Dew point error caused by thermochemical data

1. Conventions and the result to be derived

I want the shift in the calculated limiting dew point for the reduction of an oxide by hydrogen when the reaction energy put into the calculation is wrong. I write the reaction per mole of H₂, with molybdenum dioxide as the example:

½ MoO₂(s) + H₂(gas) → ½ Mo(s) + H₂O(gas).   (1)

By reaction energy I mean the standard Gibbs energy g of (1) at the process temperature T, with both gases referred to the same standard pressure p°. For another oxide that, like its metal, is a pure condensed phase, the reduction can be scaled so that one mole of H₂ gives one mole of H₂O, and the algebra below then carries over unchanged.

The calculation uses g + e where the true value is g. The error e is therefore the used value minus the true value, per mole of H₂, and a positive e makes the oxide look more stable than it is. In standard Gibbs energies of formation, g = ΔfG°(H₂O) − ½ ΔfG°(MoO₂). Here ΔfG°(MoO₂) is the oxygen potential RT ln(p(O₂)/p°) at which Mo and MoO₂ coexist, R being the gas constant. An error E in that oxygen potential, per mole of O₂, thus enters as e = −E/2.

At the reduction limit, metal and oxide are in equilibrium with the gas. I write p and q for the partial pressures of water vapour and hydrogen at this limit, P = p + q for their sum, and x = p/P for the water fraction. An inert diluent is not counted in P.

The dew point of a gas is the temperature at which it becomes saturated with water when cooled at constant total pressure and composition. Saturation refers to the liquid above the triple point temperature Tt and to ice below it. With θ as a running temperature, L(θ) is accordingly the molar enthalpy of vaporisation or of sublimation. The dew point of the limiting gas is Td, and L without an argument means L(Td). A prime marks a quantity calculated from g + e, so the dew point error is δ = Td′ − Td. I take both dew points to lie below T.

The gases form an ideal mixture, and metal, oxide and condensed water are pure phases whose volumes I set to zero. The saturation properties of water are taken to be free of error. I still have to say what is held fixed when g changes, and I treat two cases. To first order in e, I shall find

δ ≈ −Td² e/(L T)   at fixed q,   (2)

δ ≈ −(1 − x) Td² e/(L T)   at fixed P.   (3)

The first case describes water added to a set hydrogen pressure, and the second describes water replacing hydrogen. They coincide in the limit x → 0.

2. First derivation: chemical potentials

I begin at the process temperature. In an ideal mixture the chemical potential of water vapour is μ°(θ) + Rθ ln(p(H₂O)/p°), and that of hydrogen has the same form. The pure solids keep their standard chemical potentials. The Gibbs energy change per mole of reaction (1) in a gas of any composition is then

ΔG = g + RT ln(p(H₂O)/p(H₂)),

where p° has cancelled because one mole of gas is consumed and one is formed. The oxide is reduced when ΔG is negative. Setting ΔG = 0 gives the limit,

p/q = K = exp(−g/(RT)),   x = K/(1 + K).   (4)

At fixed q, I have ln p = ln q + ln K. At fixed P, I have ln p = ln P + ln K − ln(1 + K), whose derivative with respect to ln K is 1/(1 + K) = 1 − x. Since d ln K/dg = −1/(RT), the two cases are

d ln p/dg = −f/(RT),   (5)

with f = 1 at fixed q and f = 1 − x at fixed P.

Next I need the saturation pressure psat(θ). At saturation the chemical potential of the vapour equals that of the condensate, μc(θ), which is independent of pressure because the condensate has no volume. Solving this equality for the pressure gives

ln(psat/p°) = −[μ°(θ) − μc(θ)]/(Rθ).   (6)

By the Gibbs–Helmholtz relation, the derivative of (μ° − μc)/θ with respect to θ is −L(θ)/θ². Differentiating (6) therefore gives the Clausius–Clapeyron equation,

d ln psat/dθ = L(θ)/(Rθ²).   (7)

Cooling at constant total pressure and composition leaves the partial pressure of water unchanged. The limiting dew point is thus fixed by

psat(Td) = p.   (8)

Because L is positive, psat rises with temperature and (8) has no more than one solution. At the same q or the same P as the limiting gas, a gas with a dew point below Td has a smaller ratio p(H₂O)/p(H₂), hence a negative ΔG, and reduces the oxide.

Equation (8) defines Td as a function of g. I take its logarithm and differentiate with respect to g, using (7) on the left and (5) on the right:

[L/(R Td²)] dTd/dg = −f/(RT).

The gas constant cancels and leaves dTd/dg = −f Td²/(L T). Multiplying by e gives (2) for f = 1 and (3) for f = 1 − x.

For an error of finite size I define w = RT ln(p/p′). Equation (4) gives K′ = K exp(−e/(RT)). At fixed q the ratio p/p′ equals K/K′. At fixed P it equals (1 + 1/K′)/(1 + 1/K), and I substitute 1/K = (1 − x)/x. The results are

w = e   at fixed q,
w = RT ln[x + (1 − x) exp(e/(RT))]   at fixed P.   (9)

Integrating (7) from Td to Td′ gives ln(p′/p) on the left, which is −w/(RT). Hence

∫ from Td to Td′ of L(θ)/θ² dθ = −w/T.   (10)

The integrand is positive and w has the sign of e, so δ has the opposite sign. A negative e puts the calculated limit above the true one. At the value of q or P that is held fixed, a gas with a dew point between Td and Td′ is then predicted to reduce the oxide, while it oxidises the metal.

3. Second derivation: two reversible cycles

I now start again from balances of work, heat and entropy, without using an equilibrium constant or a vapour pressure equation. I read the faulty data as the correct data of an imagined oxide B. Half a mole of B has a Gibbs energy lower by e than half a mole of the true oxide A. The reaction energy of B is then g + e, and its true limit is the calculated limit, with pressures p′ and q′ and dew point Td′.

The first cycle is isothermal at T and turns e into work. Chamber A contains the metal, oxide A and their equilibrium gas. Chamber B contains the metal, oxide B and their equilibrium gas. Both chambers are rigid, and each has one membrane selective for water and one selective for hydrogen. Behind a membrane, the pure gas is in equilibrium with the chamber when its pressure equals its partial pressure inside. I carry out four operations reversibly.

(a) I feed one mole of hydrogen into chamber A at q and withdraw one mole of water vapour at p, reducing half a mole of oxide A.

(b) I bring this vapour isothermally from p to p′.

(c) I feed it into chamber B at p′ and withdraw one mole of hydrogen at q′, forming half a mole of oxide B.

(d) I bring this hydrogen isothermally from q′ back to q.

For a gas of molar volume v, the piston work of withdrawal, expansion and injection adds up to the integral of v over pressure, taken from the final pressure to the initial one. The water and the hydrogen therefore deliver the works

W₁ = ∫ from p′ to p of v d(pressure),
W₂ = ∫ from q to q′ of v d(pressure).

After the four operations the gases and the total amount of metal are as they were. The net change is that half a mole of oxide A has become half a mole of oxide B. The work delivered in a reversible isothermal process equals the decrease in Helmholtz energy, which for solids of zero volume equals the decrease in Gibbs energy. Thus

W₁ + W₂ = e.   (11)

At fixed q the hydrogen needs no change of pressure, so W₂ = 0 and the water delivers the whole of e.

At fixed P the two gases share the work. For a small error their pressures change by the same small amount Δ = p − p′ = q′ − q. With v equal to RT divided by the pressure, W₁ ≈ RTΔ/p and W₂ ≈ RTΔ/q. The share of the water is then W₁/e ≈ q/(p + q) = 1 − x.

For a finite error the work integrals and (11) give p′ = p exp(−W₁/(RT)) and q′ = q exp((e − W₁)/(RT)). I insert these in p′ + q′ = P, divide by P and multiply by exp(W₁/(RT)). The two cases are then

W₁ = e   at fixed q,
exp(W₁/(RT)) = x + (1 − x) exp(e/(RT))   at fixed P.   (12)

The second cycle turns W₁ into a difference of dew points. I take one mole of pure water reversibly round a closed path that contains the isothermal change (b). The molar heat capacities at constant pressure are cg(θ) for the vapour and cc(θ) for the condensate, and Δc = cg − cc. The enthalpy of the ideal vapour is independent of pressure, and so is cg. For the moment both dew points lie on the same side of Tt. The path has six steps.

Step 1. The water evaporates at Td and p. It takes in the heat L(Td) and the entropy L(Td)/Td.

Step 2. The vapour is heated at p from Td to T. In each interval dθ it takes in the heat cg dθ and the entropy cg dθ/θ.

Step 3. The vapour goes from p to p′ at T. Its enthalpy does not change, so it takes in the heat W₁ and the entropy W₁/T.

Step 4. The vapour is cooled at p′ from T to Td′, where it is saturated. The expressions of step 2 apply, with dθ negative.

Step 5. The vapour condenses at Td′. It gives up the heat L(Td′) and the entropy L(Td′)/Td′.

Step 6. The condensate returns along the saturation curve from Td′ to Td. In each interval it takes in the heat cc dθ and the entropy cc dθ/θ.

Steps 2 and 4 cancel except over the interval between the two dew points. Together with step 6 they leave integrals of Δc and Δc/θ from Td to Td′.

The net work of the closed path is minus the integral of v over pressure round it. The isobaric steps add nothing to this integral, and neither does the condensate, so the net work is W₁. The first law sets it equal to the net heat, and W₁ cancels against the heat of step 3:

L(Td′) − L(Td) = ∫ from Td to Td′ of Δc dθ.   (13)

Since this holds for any Td′, it gives dL/dθ = Δc. The second law requires the entropies taken in round a reversible cycle to add up to zero:

L(Td)/Td − L(Td′)/Td′ + ∫ from Td to Td′ of (Δc/θ) dθ + W₁/T = 0.   (14)

I replace Δc by dL/dθ and integrate by parts. The integral becomes L(Td′)/Td′ − L(Td)/Td plus the integral of L(θ)/θ². The boundary terms cancel the first two terms of (14), and what remains is

∫ from Td to Td′ of L(θ)/θ² dθ = −W₁/T.   (15)

If Td′ lies below Tt and Td above it, step 6 includes melting, with heat Lf and entropy Lf/Tt. The first law then makes L(θ) larger by Lf just below Tt than just above it. Integration by parts on the two sides separately gives an extra boundary term −Lf/Tt, which cancels the entropy of melting. Equation (15) therefore survives a crossing of the triple point, and reversing the cycle covers the opposite crossing.

For a small error the left side of (15) is Lδ/Td². With W₁ = e I recover (2), and with W₁ ≈ (1 − x)e I recover (3). Comparison of (12) with (9) shows that W₁ = w, so the two routes also agree for finite errors.

The cycle accounts for each factor in (2). The error enters as an entropy e/T at the process temperature. For constant L, the heat L that goes in at Td has to come out at a temperature where it carries this additional entropy, and the entropy L/θ changes at the rate −L/Td² per unit temperature.

4. The remainder of the first-order formula

I write δ₀ = −Td² w/(L T) and expand (10) about Td, staying on one side of the triple point. The left side becomes

(L/Td²) [δ + (Δc/(2L) − 1/Td) δ² + …],

with Δc taken at Td. Inverting the series gives

δ = δ₀ + (1/Td − Δc/(2L)) δ₀² + ….   (16)

For constant L the integral can be done in closed form:

1/Td′ − 1/Td = w/(L T),
δ = −Td u/(1 + u),   where u = Td w/(L T).   (17)

It follows that δ₀ = (1 + u)δ. At fixed q, δ₀ is the estimate (2), so its relative error for constant L is u. This parameter is e/(RT) multiplied by R Td/L. The condition for using (2) is therefore |u| ≪ 1, which is weaker than |e|/(RT) ≪ 1 when L exceeds R Td.

At fixed P there is a second source of curvature, since (9) expands as

w = (1 − x)e + x(1 − x)e²/(2RT) + ….

Inserting this in (16) with Δc = 0, I find that the term to be added to (3) is

[(1 − x) Td³ e²/(L² T²)] × [1 − x − xL/(2R Td)].   (18)

At fixed q and constant L, (17) makes the upward shift for a negative error larger than the downward shift for a positive error of the same size. At fixed P this order is reversed, to second order in e, when the last bracket of (18) is negative.

5. A model of MoO₂ reduction

I take T = 1100 K and an error of size 4 kJ per mole of H₂, which corresponds to 8 kJ per mole of O₂ in the oxygen potential. For reaction (1) I assume g = 10 kJ/mol. For water I assume a triple point at Tt = 273 K and pt = 600 Pa, with constant assumed enthalpies Lv = 44 kJ/mol for vaporisation and Ls = 51 kJ/mol for sublimation. The dew points and shifts below belong to this model.

Equation (4) gives K = 0.335 and x = 0.251. Integrating (7) from the triple point gives the dew point,

1/Td = 1/Tt − (R/L) ln(p/pt),   (19)

with L = Lv for p above pt and L = Ls for p below it.

At P = 100 kPa the true limit has p = 25.1 kPa and q = 74.9 kPa. The condensate is liquid and Td = 338.1 K. I apply both constraints to this same state.

At fixed q, equation (2) gives a shift of size 9.45 K. By (17), a positive error puts the calculated dew point too low by 9.19 K, and a negative error puts it too high by 9.72 K. The limiting water pressure is wrong by a factor exp(|e|/(RT)) = 1.55, while the first-order dew point shift differs from the finite one by |u| = 2.8%.

At fixed P, equation (3) gives a shift of size 7.08 K. Equation (9) gives w = 3.15 kJ/mol for the positive error and w = −2.82 kJ/mol for the negative one. The calculated dew point is then too low by 7.28 K or too high by 6.80 K. The last bracket of (18) is −1.22, and its negative sign agrees with the downward shift now being the larger one. Using (2) for this constraint would overstate the first-order shift by the factor 1/(1 − x) = 1.34.

The dew point error bends away from its first-order line in opposite directions under the two constraints, lying above it at fixed q and below it at fixed P, where the line is also less steep by the factor 1 − x. I plot δ from (9) and (17) against the error e per mole of H₂, together with the tangents (2) and (3). All four curves use T = 1100 K, g = 10 kJ/mol and the constant enthalpy Lv, and refer to the same true limit at P = 100 kPa with Td = 338.1 K.

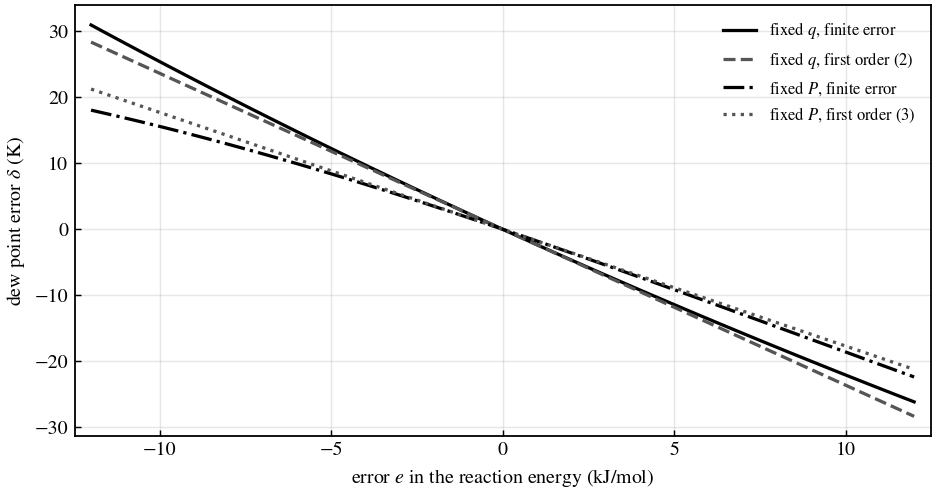

Lowering P, by pumping or by dilution, leaves x unchanged and lowers Td. The first-order shifts for three values of P are:

P (kPa) | condensate | Td (K) | size of (2) (K) | size of (3) (K)
100 | liquid | 338.1 | 9.45 | 7.08
1 | ice | 262.8 | 4.92 | 3.69
0.01 | ice | 219.5 | 3.44 | 2.57

The same error in the data costs fewer kelvins in the drier gas, because Td² is smaller and Ls exceeds Lv. Read backwards, (2) gives the accuracy required of the data. To fix the dew point of the first row within 1 K at fixed q, I need |e| below 0.423 kJ/mol, to first order.

To compare the routes with a varying L, I give the vapour and the liquid assumed constant heat capacities cg = 35 J/(mol K) and cc = 75 J/(mol K). I keep Td and L(Td) of the first row, so that L(θ) = Lv + Δc(θ − Td), and take the positive error at fixed q. Solving (10) gives δ = -9.154 K. Setting the sum of the six entropies of the second cycle to zero gives δ = -9.154 K. The two terms of (16) give -9.144 K.

6. What each route assumes

Both routes assume equilibrium between one pure metal and one pure oxide, with (1) as the single reaction. Both take the gas mixture as ideal and the condensed phases as having no volume. Both treat T and the fixed pressure, q or P, as known, and both assume that the gas is cooled to its dew point without reaction or change of total pressure. The forms (2) and (3) further require a small error and both dew points on the same side of the triple point. Equations (10) and (15) need neither of these last two conditions.

The first route assumes the logarithmic form of the chemical potential at both temperatures. At T it gives the mass action law (4), and at Td it gives the saturation law (6). The same R multiplies both logarithms, which is why it is absent from (2). The route also uses the Gibbs–Helmholtz relation, and it needs no path connecting the two temperatures. Given g and one point on the saturation curve, it yields Td itself as well as the shift.

The second route assumes that the faulty data can be represented by an imagined oxide, and that selective membranes and reversible steps are admissible as idealisations. It needs the vapour to remain undissociated along the path from Td to T. The heat capacity of the vapour above both dew points cancels, so its value is not needed. At fixed q the route uses two properties of the ideal gas: the membrane equilibrium at the partial pressure, and an enthalpy independent of pressure. The explicit law v = RT/pressure enters at fixed P, where it divides e between the two gases. This route yields the shift and takes Td as given.

Finally, both routes assume that the error leaves the saturation curve untouched. In the first route this premise enters when I differentiate (8) with psat independent of g. In the second it enters when I assign the error to the oxide and use the true water in the second cycle.

To see what depends on this premise, I let a temperature-independent error e lie in μ° of water vapour, and calculate the saturation curve from the same faulty value with μc unchanged. The reaction energy is still wrong by e, but (6) now lowers ln psat by e/(Rθ) as well. At fixed q and to first order, (8) becomes

Lδ/(R Td²) − e/(R Td) = −e/(RT),

so that

δ ≈ (Td² e/L)(1/Td − 1/T).   (20)

This is (2) multiplied by −(T/Td − 1). For the first row of the model and a positive error, (20) puts the calculated dew point too high by 21.3 K, whereas (2), with the true saturation curve, puts it too low by 9.45 K.